\section{Hubbard contribution to the vertex in DFPT+U}

\paragraph{Question.} In CeO$_2$, an atomic displacement $u$ modulates the hybridisation between filled O~2p and empty Ce~4f states. How does the Hubbard contribution to the diagonal vertex of the empty 4f band respond if (a) $U$ is raised, (b) the gap is widened, or (c) the 4f projector moves as well?

\paragraph{Vertex.} Take one spin channel, one Hubbard site with orbitals $\phi_m$, constant $U$, fixed band occupations and the one-spin density matrix $\rho$. The rotationally invariant Hubbard potential is
\begin{equation}
V_U=U\sum_{ml}\left(\tfrac12\delta_{ml}-n_{ml}\right)P_{ml},\qquad
P_{ml}=|\phi_m\rangle\langle\phi_l|,\qquad
n_{ml}=\langle\phi_m|\rho|\phi_l\rangle .
\end{equation}
With $\partial=d/du$ at $u=0$ and real $u$, the product rule gives
\begin{equation}
\partial V_U=U\sum_{ml}\left(\tfrac12\delta_{ml}-n_{ml}\right)\partial P_{ml}
-U\sum_{ml}\left(\partial^{P}n_{ml}+\partial^{\psi}n_{ml}\right)P_{ml}.
\label{eq:dVU}
\end{equation}
Here $\partial^{P}n_{ml}=\mathrm{Tr}[\rho\,\partial P_{lm}]$ comes from the projector shift at frozen wavefunctions, and $\partial^{\psi}n_{ml}=\langle\phi_m|\partial\rho|\phi_l\rangle$ from the wavefunction response. With $\Pi=\sum_m P_{mm}$, the latter contributes
\begin{equation}
\partial^{\psi}V_U=-U\,\Pi\,\partial\rho\,\Pi .
\end{equation}
Since $\partial\rho$ responds to the total perturbation, this term adds a kernel $-U$, acting on the projected density matrix, to the Hartree and exchange-correlation kernels.

\paragraph{Two-state model.} Keep one O~2p combination $|p\rangle$ and one 4f orbital $|f\rangle$, orthonormal and fixed in space, with one electron per spin. Omit the Hartree and exchange-correlation response. At $u=0$, $\phi=f$; the Hamiltonian including $V_U$ has a positive $p$--$f$ element and level splitting $\Delta$. If $n<1/2$ is the 4f occupation, the filled and empty states are
\begin{equation}
|v\rangle=\sqrt{1-n}\,|p\rangle-\sqrt n\,|f\rangle,\qquad
|c\rangle=\sqrt n\,|p\rangle+\sqrt{1-n}\,|f\rangle .
\end{equation}
The displacement acts through $\partial h=\tau(|p\rangle\langle f|+|f\rangle\langle p|)$ in the non-Hubbard part $h$, and through $\partial\phi=\kappa|p\rangle$. Define $s=2\sqrt{n(1-n)}$ and $r=1-2n$. Then $\partial^{P}n=-\kappa s$, and the perturbation without wavefunction response has the element
\begin{equation}
b=\langle c|\partial h+U(\tfrac12-n)\partial P-U\,\partial^{P}n\,P|v\rangle
=r\tau+\tfrac12U\kappa(r^2-s^2).
\end{equation}
First-order perturbation theory, with $\langle c|P|v\rangle=-s/2$, gives
\begin{equation}
\partial^{\psi}n=\frac{s}{\Delta}\left(b+\frac{Us}{2}\,\partial^{\psi}n\right)
\quad\Rightarrow\quad
\partial^{\psi}n=\frac{s\,b}{\Delta-Us^2/2}.
\end{equation}
For $Us^2/2<\Delta$ the kernel $-U$ therefore enhances the occupation response. The expectation value of Eq.~(\ref{eq:dVU}) in $|c\rangle$ is
\begin{equation}
g_U=U\kappa s\left(\tfrac32-2n\right)-\frac{U(1-n)\,s\,b}{\Delta-Us^2/2}.
\label{eq:gU}
\end{equation}

\paragraph{Prediction by reasoning.} The reference case has $\kappa=0$ and $\tau>0$. Stronger hybridisation raises $n$, which lowers $U(\tfrac12-n)$, so $g_U<0$. Each change below is made at fixed $n$ and $\tau$; $h$ is readjusted at $u=0$ to keep $n$ and the stated $\Delta$.

The reference splitting is set to the compiled CeO$_2$ gap, $\Delta=3$~eV (Tran 2019). The assumed model parameters are $U=5$~eV, $n=0.05$ and $\tau=1$~eV/\AA.

(a) Raise $U$ to 6~eV. The prefactor in Eq.~(\ref{eq:gU}) grows in proportion to $U$ and the denominator shrinks. Thus $|g_U|$ grows by more than the factor 1.20.

(b) Widen $\Delta$ to 4~eV. Subtracting the same $Us^2/2$ from both splittings increases their ratio. Thus $|g_U|$ falls to less than 0.750 of its reference value.

(c) Let the projector move with an assumed $\kappa=0.2$~\AA$^{-1}$. To leading order in $\sqrt n$, the added contribution is
\begin{equation}
\delta g_U\simeq2U\kappa\sqrt n\left(\frac32-\frac{U}{2\Delta}\right).
\end{equation}
It is positive because $U<3\Delta$, and its estimated size is 0.298~eV/\AA. It opposes the reference contribution.

\paragraph{Calculation.} Equation~(\ref{eq:gU}) gives the model values:
\begin{center}
\begin{tabular}{lcc}
Case & $g_U$ (eV/\AA) & ratio to reference\\
\hline
Reference & $-0.738$ & 1\\
(a) larger $U$ & $-0.920$ & 1.25\\
(b) larger $\Delta$ & $-0.529$ & 0.716\\
(c) moving projector & $-0.382$ & 0.518
\end{tabular}
\end{center}
The three signs of change agree with the predictions. In case (c) the full increment is 0.356~eV/\AA. Since $g_U$ is linear in $\kappa$, it vanishes at
\begin{equation}
\kappa_0=\kappa\,\frac{g_U(0)}{g_U(0)-g_U(\kappa)},
\end{equation}
which equals 0.415~\AA$^{-1}$. For $\kappa>\kappa_0$, the projector shift reverses the sign of the Hubbard contribution in this model.

The curves for the wider gap and the moving projector cross, so which of these two changes weakens the Hubbard contribution more depends on $U$. Plotted is $g_U$ from Eq.~(\ref{eq:gU}) against $U$ at fixed $n=0.05$ and $\tau=1$~eV/\AA, with $\Delta=3$~eV except for the wider gap, where $\Delta=4$~eV, and with $\kappa=0.2$~\AA$^{-1}$ for the moving projector and zero otherwise.

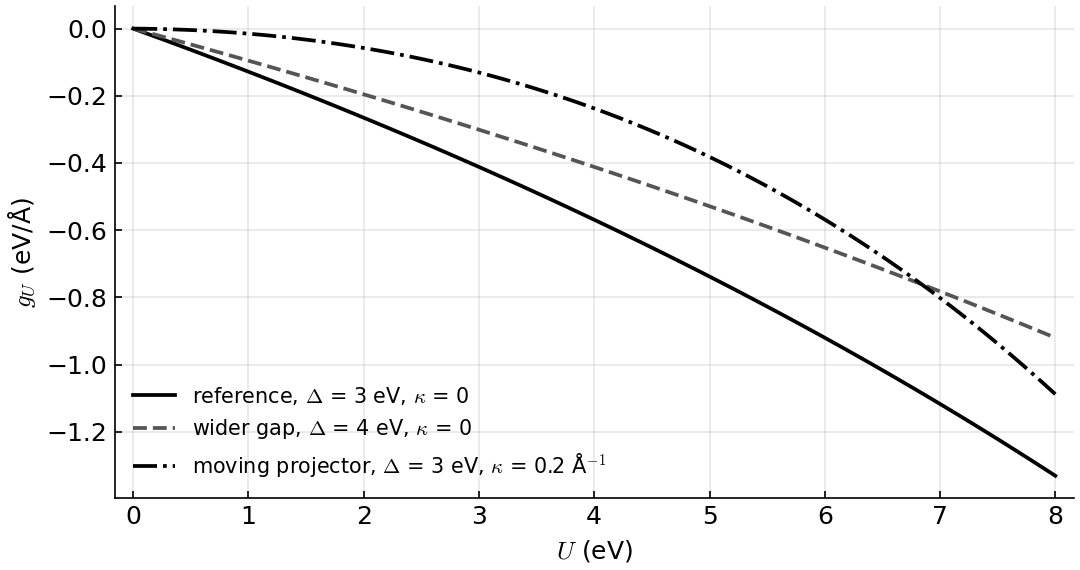

